\section*{Premises and conventions}

I want the conductivity of a metal film with fully diffuse surfaces when the film is much thinner than the bulk mean free path. My premises are these.

\begin{itemize}
\item The film fills $0<z<d$ and is unbounded in $x$ and $y$. A weak, steady, uniform field $E$ points along $x$, and there is no magnetic field.
\item The carriers are degenerate free electrons of mass $m$, charge $-e$ with $e>0$, density $n$ and Fermi speed $v_F$. Their motion across the film is treated semiclassically, with a continuous range of $v_z$.
\item Scattering inside the film is described by one relaxation time $\tau$, the same as in the bulk. The bulk mean free path is $\lambda=v_F\tau$.
\item Both surfaces scatter elastically and diffusely (specularity $p=0$): at each energy, the electrons that leave a surface have a distribution independent of direction.
\end{itemize}

I write $\sigma$ for the current density averaged over the thickness and divided by $E$, $\sigma_0$ for the bulk conductivity, and
\begin{equation}
k=\frac{d}{\lambda},\qquad S(k)=\frac{\sigma}{\sigma_0}.
\end{equation}
The goal is $S(k)$ for $k\ll1$.

\section*{The distribution in the film}

I set $f=f_0(\varepsilon)+g(\mathbf v,z)$, where $f_0$ is the Fermi function. The force on an electron is $-eE$ along $x$. To first order in $E$ the Boltzmann equation is
\begin{equation}
v_z\frac{\partial g}{\partial z}+\frac{g}{\tau}=eE\,v_x\frac{\partial f_0}{\partial\varepsilon}.
\label{eq:boltz}
\end{equation}
A particular solution is the bulk one, $g_0=eE\tau v_x\,\partial f_0/\partial\varepsilon$. The homogeneous equation adds a multiple of $e^{-z/(\tau v_z)}$, and the surfaces fix that multiple.

The driving term is odd in $v_x$, so I look for a $g$ that is odd in $v_x$. At each energy such a $g$ carries no net particle flux into a surface. The outgoing electrons must then balance the flux of $f_0$ alone, and since their distribution is independent of direction, it equals $f_0$. Hence $g=0$ at $z=0$ for $v_z>0$, and $g=0$ at $z=d$ for $v_z<0$. The solution is
\begin{equation}
g=g_0\times
\begin{cases}
1-e^{-z/(\tau v_z)}, & v_z>0,\\[2pt]
1-e^{-(d-z)/(\tau |v_z|)}, & v_z<0.
\end{cases}
\label{eq:g}
\end{equation}
It is odd in $v_x$, as I supposed. It also adds no charge density, so no transverse field has to be included.

\section*{From the distribution to the conductivity}

The current density is
\begin{equation}
j(z)=-e\,\frac{2m^3}{(2\pi\hbar)^3}\int v_x\,g\,d^3v .
\end{equation}
For degenerate electrons $-\partial f_0/\partial\varepsilon$ acts as $\delta(\varepsilon-\varepsilon_F)$, which puts every electron that matters at speed $v_F$. The radial integral is the same for film and bulk. With $g=g_0$ the angular integral of $v_x^2/v_F^2$ is $4\pi/3$, and the current gives $\sigma_0=ne^2\tau/m$.

Let $\mu=|v_z|/v_F$, so that $\tau|v_z|=\lambda\mu$ and $v_x^2=v_F^2(1-\mu^2)\cos^2\varphi$. The azimuthal integral of $\cos^2\varphi$ is $\pi$. I divide by $4\pi/3$ and add the two signs of $v_z$:
\begin{equation}
\frac{j(z)}{\sigma_0E}=\frac34\int_0^1(1-\mu^2)\left[2-e^{-z/(\lambda\mu)}-e^{-(d-z)/(\lambda\mu)}\right]d\mu .
\end{equation}
Each exponential has the same average over the thickness,
\begin{equation}
\frac1d\int_0^d e^{-z/(\lambda\mu)}\,dz=\frac{\mu}{k}\left(1-e^{-k/\mu}\right).
\end{equation}
Since $\frac32\int_0^1(1-\mu^2)\,d\mu=1$, I get
\begin{equation}
S(k)=1-\frac{3}{2k}J(k),\qquad
J(k)=\int_0^1(\mu-\mu^3)\left(1-e^{-k/\mu}\right)d\mu .
\label{eq:S}
\end{equation}
This holds for every $k>0$ under the premises above.

\section*{Why a plain power series fails}

Expanding the exponential in (\ref{eq:S}) gives $J=\frac23k-\dots$, and this first term cancels the 1 in $S$. The next term would contain $\int_0^1 d\mu/\mu$, which diverges at $\mu=0$. I therefore differentiate $J$ first and expand afterwards:
\begin{align}
J'(k)&=\int_0^1(1-\mu^2)e^{-k/\mu}\,d\mu, & J'(0)&=\frac23,\\
J''(k)&=-\int_0^1\left(\frac1\mu-\mu\right)e^{-k/\mu}\,d\mu, & k&>0.
\label{eq:J2}
\end{align}
Also $J(0)=0$. Two pieces of $J''$ are needed near $k=0$.

\textit{First piece.} With $u=k/\mu$,
\begin{equation}
\int_0^1\frac{e^{-k/\mu}}{\mu}\,d\mu=\int_k^\infty\frac{e^{-u}}{u}\,du\equiv E_1(k).
\end{equation}
Integration by parts gives
\begin{equation}
E_1(k)+\ln k=(1-e^{-k})\ln k+\int_k^\infty e^{-u}\ln u\,du .
\end{equation}
As $k\to0$ the first term on the right vanishes, because $1-e^{-k}\le k$ and $k\ln k\to0$. The integral tends to $-\gamma$, where $\gamma=-\int_0^\infty e^{-u}\ln u\,du$ is Euler's constant, equal to 0.5772 to four figures. The derivative of $E_1(k)+\ln k$ is $(1-e^{-k})/k$, so
\begin{equation}
E_1(k)=-\ln k-\gamma+a(k),\qquad a(k)=\int_0^k\frac{1-e^{-u}}{u}\,du .
\label{eq:E1}
\end{equation}
From $0\le1-e^{-u}\le u$ follows $0\le a(k)\le k$.

\textit{Second piece.} I write
\begin{equation}
\int_0^1\mu\,e^{-k/\mu}\,d\mu=\frac12-b(k),\qquad b(k)=\int_0^1\mu\left(1-e^{-k/\mu}\right)d\mu ,
\end{equation}
and the same inequality gives $0\le b(k)\le k$.

Together, with $r=a+b$,
\begin{equation}
J''(k)=\ln k+\gamma+\frac12-r(k),\qquad 0\le r(k)\le2k .
\label{eq:J2exp}
\end{equation}

\section*{Integrating back}

The logarithm in (\ref{eq:J2exp}) is integrable at zero, so I may integrate twice from $0$. The double integral of $\ln k$ is $\frac12k^2\ln k-\frac34k^2$. With $J(0)=0$ and $J'(0)=\frac23$,
\begin{align}
J(k)&=\frac23k+\frac{k^2}{2}\ln k-\frac34k^2+\frac{k^2}{2}\left(\gamma+\frac12\right)-Q(k)\notag\\
&=\frac23k+\frac{k^2}{2}\left(\ln k+\gamma-1\right)-Q(k),
\end{align}
where
\begin{equation}
0\le Q(k)=\int_0^k(k-s)\,r(s)\,ds\le\int_0^k(k-s)\,2s\,ds=\frac{k^3}{3}.
\end{equation}
I insert this in (\ref{eq:S}). The 1 cancels against $\frac{3}{2k}\cdot\frac23k$, and what remains is
\begin{equation}
\boxed{\;\frac{\sigma}{\sigma_0}=\frac{3k}{4}\left[\ln\frac1k+1-\gamma\right]+\delta(k),\qquad 0\le\delta(k)\le\frac{k^2}{2}\;}
\label{eq:result}
\end{equation}
The bracketed expression is the logarithmic thin-film limit. The remainder $\delta=3Q/(2k)$ is of order $k^2$, so both the logarithm and the constant beside it are fixed.

\section*{Which electrons make the logarithm}

I can check the coefficient of the logarithm by a separate route that also shows its origin. Equation (\ref{eq:S}) can be written as
\begin{equation}
S(k)=\frac32\int_0^1(1-\mu^2)\,w\!\left(\frac k\mu\right)d\mu,\qquad w(x)=1-\frac{1-e^{-x}}{x}.
\end{equation}
Here $w$ is the factor by which the surfaces reduce the contribution of one direction. For $x>0$ it obeys $0\le w\le1$. The alternating Taylor bounds on $e^{-x}$ also give
\begin{equation}
\frac x2-\frac{x^2}{6}\le w(x)\le\frac x2 .
\end{equation}
I take $k<1$ and split the integral at $\mu=k$.

\begin{itemize}
\item The directions $\mu<k$ contribute at most $\frac32k$.
\item For $\mu>k$, the term $x/2$ contributes
\begin{equation}
\frac{3k}{4}\int_k^1\left(\frac1\mu-\mu\right)d\mu=\frac{3k}{4}\left[\ln\frac1k-\frac12+\frac{k^2}{2}\right].
\label{eq:split}
\end{equation}
\item The correction to $x/2$ in that range is at most $\frac{k^2}{4}\int_k^1 d\mu/\mu^2\le\frac k4$ in size.
\end{itemize}

So the term $k\ln(1/k)$ has the coefficient $\frac34$, in agreement with (\ref{eq:result}). It comes from the integral of $1/\mu$, in which equal ratios of $\mu$ carry equal weight between $k$ and 1. Small $\mu$ means motion nearly parallel to the film, with a long path between the surfaces.

\section*{What the limit says about the film}

The effective mean free path $\lambda_{\rm eff}=\lambda\,\sigma/\sigma_0$ is, to the order of the logarithmic limit,
\begin{equation}
\lambda_{\rm eff}=\frac{3d}{4}\left[\ln\frac{\lambda}{d}+1-\gamma\right].
\label{eq:leff}
\end{equation}
With $\sigma_0=ne^2\lambda/(mv_F)$ the film conductivity becomes
\begin{equation}
\sigma=\frac{3ne^2d}{4mv_F}\left[\ln\frac{\lambda}{d}+1-\gamma\right].
\end{equation}
At fixed $d$, a purer metal with a longer $\lambda$ gains conductivity logarithmically. Doubling $\lambda$ doubles $\sigma_0$, but it adds the fixed length $\frac34d\ln2$ to $\lambda_{\rm eff}$.

The effective mean free path in units of the thickness, $\lambda_{\rm eff}/d$, is plotted against $\lambda/d$ for fully diffuse surfaces, once with $\sigma/\sigma_0$ from the full integral (\ref{eq:S}) and once from the limit (\ref{eq:leff}). On the logarithmic horizontal axis the limit is a straight line. The full result lies above it when $\lambda$ is comparable to $d$ and merges with it as $\lambda/d$ grows.

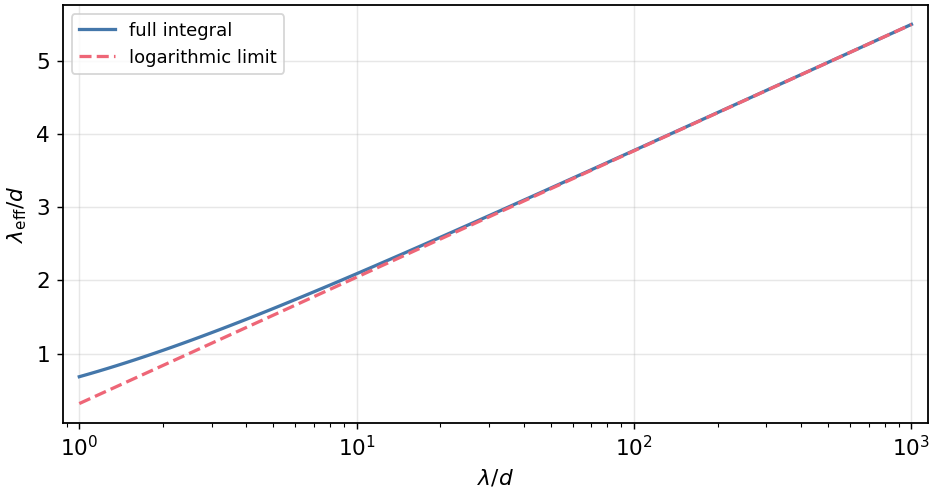

\section*{Numerical illustration}

I take a free-electron model of an aluminium film at 4 K, with thickness $d=$ 100 nm and an assumed bulk mean free path $\lambda=$ 10 µm at that temperature. In this model the temperature enters through $\lambda$. The numbers below belong to the model.

The thickness ratio is $k=$ 0.010, and the bracket in (\ref{eq:result}) is 5.028. The logarithmic limit then gives
\begin{equation}
\frac{\sigma}{\sigma_0}\simeq\frac{3k}{4}\left[\ln\frac1k+1-\gamma\right],
\end{equation}
with the value 0.03771. Numerical integration of (\ref{eq:S}) gives 0.03776. The bound $k^2/2$ on the remainder is 0.13 percent of the logarithmic value, and the computed difference lies within it.

In the logarithmic limit the film resistivity is 26.5 times the bulk resistivity at the same temperature, and the effective mean free path is 377 nm. If $\lambda$ were doubled at the same thickness, (\ref{eq:leff}) would add 52.0 nm to it. The film conductivity would rise by a factor of 1.14, while the bulk conductivity would rise by a factor of 2.